\section*{Interference ceiling on the number of levels}

A floating-gate cell stores one of $M$ threshold levels. Cells programmed after it shift its threshold by an amount that depends on their data. If these later neighbours go to their final levels in one pass and have total coupling $g$, then levels of finite intrinsic width can be told apart only if
\begin{equation}
M<1+\frac1g .
\end{equation}
No enlargement of the threshold window lifts this ceiling, because the interference grows in proportion to the window. The derivation below also gives the stricter limit for a finite window and the window that a permitted $M$ requires.

\subsection*{Premises and conventions}

\textbf{Levels.} There are $M\ge 2$ levels, numbered $k=0,1,\dots,M-1$. Their nominal thresholds are equally spaced:
\begin{equation}
V_k=V_0+k\Delta ,\qquad \Delta>0 .
\end{equation}
The window is measured by the span from the lowest to the highest nominal threshold,
\begin{equation}
S=V_{M-1}-V_0=(M-1)\Delta .
\end{equation}

\textbf{Placement.} Every cell, including one assigned to level 0, is brought to its level by program and verify in a single pass. At the end of that pass the thresholds of cells in level $k$ fill the interval from $V_k$ to $V_k+w$. The intrinsic width $w>0$ is the same for all levels. Neighbours programmed earlier need no separate term, since their influence is already part of the threshold that is verified.

\textbf{Later neighbours.} The cell under study, called the victim, has neighbours $j=1,\dots,N$ that are programmed after it. Each waits at a common starting threshold $V_{\mathrm s}\le V_0$ and then goes to its level $m_j$ in one pass. Its displacement is counted between nominal thresholds. With $d=V_0-V_{\mathrm s}\ge 0$ it is
\begin{equation}
D_j=V_{m_j}-V_{\mathrm s}=d+m_j\Delta .
\end{equation}

\textbf{Coupling.} A displacement $D_j$ of neighbour $j$ raises the victim's threshold by $\gamma_jD_j$, with a constant $\gamma_j>0$. The contributions add, and the total coupling is
\begin{equation}
g=\sum_{j=1}^{N}\gamma_j .
\end{equation}
The victim's own charge stays fixed after its verify step.

\textbf{Data and reading.} Every combination of victim level, position within the intrinsic interval and neighbour levels can occur. The victim is read against fixed reference thresholds, one between each pair of adjacent levels, without use of the neighbours' data. Levels $k$ and $k+1$ are called non-overlapping if some reference lies above every threshold of level $k$ and below every threshold of level $k+1$.

\subsection*{Step 1: the range of the interference}

Summing the contributions of all later neighbours gives the victim's shift
\begin{equation}
X=\sum_{j=1}^{N}\gamma_j\,(d+m_j\Delta)=gd+\Delta\sum_{j=1}^{N}\gamma_jm_j .
\end{equation}
Each $\gamma_j$ is positive, so $X$ increases with every $m_j$. It is smallest when all later neighbours go to level 0 and largest when all go to level $M-1$:
\begin{equation}
X_{\min}=gd,\qquad X_{\max}=gd+g(M-1)\Delta=gd+gS .
\end{equation}
The difference is
\begin{equation}
X_{\max}-X_{\min}=gS .
\end{equation}
The common part $gd$ moves all levels together. The spread $gS$ widens each of them. It depends on the individual couplings through their sum alone.

\subsection*{Step 2: the final edges of a level}

The lowest final threshold in level $k$ belongs to a victim placed at $V_k$ that receives the smallest shift. The highest belongs to a victim placed at $V_k+w$ that receives the largest shift. The two edges are therefore
\begin{equation}
L_k=V_k+gd,\qquad U_k=V_k+w+gd+gS .
\end{equation}
Both edges are reached, because placement and neighbour data combine freely. The final width of every level is
\begin{equation}
U_k-L_k=w+gS .
\end{equation}

\subsection*{Step 3: the condition for separate levels}

A reference between levels $k$ and $k+1$ must lie above $U_k$ and below $L_{k+1}$. Such a reference exists if and only if the gap
\begin{equation}
G=L_{k+1}-U_k=(V_{k+1}-V_k)-w-gS=\Delta-w-gS
\end{equation}
is positive. The offset $gd$ has cancelled, and $G$ does not depend on $k$. All adjacent pairs thus obey the same condition,
\begin{equation}
\Delta>w+gS .
\end{equation}
This condition also separates levels that are not adjacent, since the edges $L_k$ and $U_k$ both increase with $k$.

\subsection*{Step 4: the limit for a finite window}

Substituting $\Delta=S/(M-1)$ gives
\begin{equation}
\frac{S}{M-1}>w+gS .
\end{equation}
Both sides are positive. Division by $S$ followed by inversion, which reverses the inequality, yields
\begin{equation}
M-1<\frac{1}{g+w/S},
\end{equation}
or
\begin{equation}
M<1+\frac{1}{g+w/S} .
\end{equation}
Two quantities compete with the level spacing. The intrinsic width enters as $w/S$ and loses weight as the window grows. The coupling enters as $g$ and keeps its full weight, because a wider window also means larger displacements of the neighbours.

\subsection*{Step 5: the ceiling for any window}

For finite $S$ and $w>0$ the ratio $w/S$ is positive, so
\begin{equation}
M<1+\frac{1}{g+w/S}<1+\frac1g .
\end{equation}
This proves the ceiling. It is also the limit of the finite-window bound:
\begin{equation}
\lim_{S\to\infty}\left(1+\frac{1}{g+w/S}\right)=1+\frac1g .
\end{equation}
The inequality is strict. If $M-1=1/g$, then $gS=g(M-1)\Delta=\Delta$, and the gap becomes
\begin{equation}
G=\Delta-w-\Delta=-w<0 .
\end{equation}
The levels then overlap by $w$ at every spacing.

Since $M$ is an integer, $M-1<1/g$ means that $M-1$ is at most $\lceil 1/g\rceil-1$, where $\lceil x\rceil$ denotes the smallest integer not below $x$. The largest number of levels that the ceiling permits is
\begin{equation}
M_{\max}=\left\lceil\frac1g\right\rceil .
\end{equation}
Two or more levels are possible if $g<1$.

\subsection*{Step 6: the window that a permitted $M$ requires}

The ceiling is necessary for any window. It is also sufficient if the window may be chosen freely. To see this, insert $S=(M-1)\Delta$ into the condition of Step 3:
\begin{equation}
\Delta\,[1-g(M-1)]>w .
\end{equation}
For $M<1+1/g$ the bracket is positive, and division by it gives
\begin{equation}
\Delta>\frac{w}{1-g(M-1)},\qquad
S>\frac{(M-1)\,w}{1-g(M-1)} .
\end{equation}
Any spacing above this bound separates all levels. The required span grows without limit as $M-1$, treated as a continuous variable, approaches $1/g$ from below.

\subsection*{Step 7: unequal spacing does not raise the ceiling}

Let the spacings $\Delta_k=V_{k+1}-V_k$ differ, and keep the other premises. The neighbours' displacements still cover a range equal to the span $S=\sum_k\Delta_k$, so each level again has the final width $w+gS$. Each of the $M-1$ adjacent pairs must satisfy $\Delta_k>w+gS$. Adding these inequalities gives
\begin{equation}
S=\sum_{k=0}^{M-2}\Delta_k>(M-1)(w+gS),
\end{equation}
which is the inequality of Step 4 multiplied by $M-1$. The same bounds on $M$ follow. Moving the levels within the window cannot overcome the ceiling.

\subsection*{Numerical illustration: a relaxed floating-gate array}

Consider a model of a relaxed floating-gate array in which the later neighbours have total coupling $g=$ 0.05. The intrinsic width is assumed to be $w=$ 0.1 V. The ceiling is
\begin{equation}
1+\frac1g=21 .
\end{equation}
The number of levels must stay strictly below this value, so $M_{\max}=$ 20. This result does not depend on the assumed width.

The width determines the window needed. The bounds of Step 6 give the following values, which the actual spacing and span must exceed.

\begin{center}
\begin{tabular}{ccc}
\hline
Levels $M$ & Bound on $\Delta$ (V) & Bound on $S$ (V)\\
\hline
8 & 0.154 & 1.08\\
16 & 0.400 & 6\\
20 & 2 & 38\\
\hline
\end{tabular}
\end{center}

Going from 16 to 20 levels multiplies the required span by 6.33. With 21 levels the edges of adjacent levels overlap by 0.1 V at every spacing, as Step 5 shows.

The finite-window bound of Step 4 is compared with the ceiling $1+1/g$ over a range of spans $S$, with $g=$ 0.05 and $w=$ 0.1 V held fixed. The bound rises with the span but flattens below the ceiling, so the last few levels cost most of the window. The points mark the level numbers and limiting spans of the table.

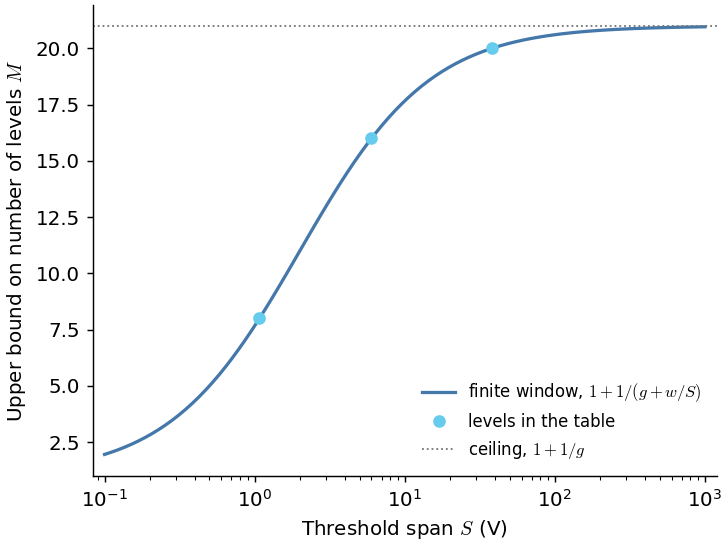

If each cell is to hold a whole number $b$ of bits, it needs $2^b$ levels. The largest $b$ with $2^b\le M_{\max}$ is 4. One more bit would take 32 levels, which exceeds the ceiling. In this model, one-pass programming with fixed references therefore supports at most 4 bits per cell, however large the threshold window.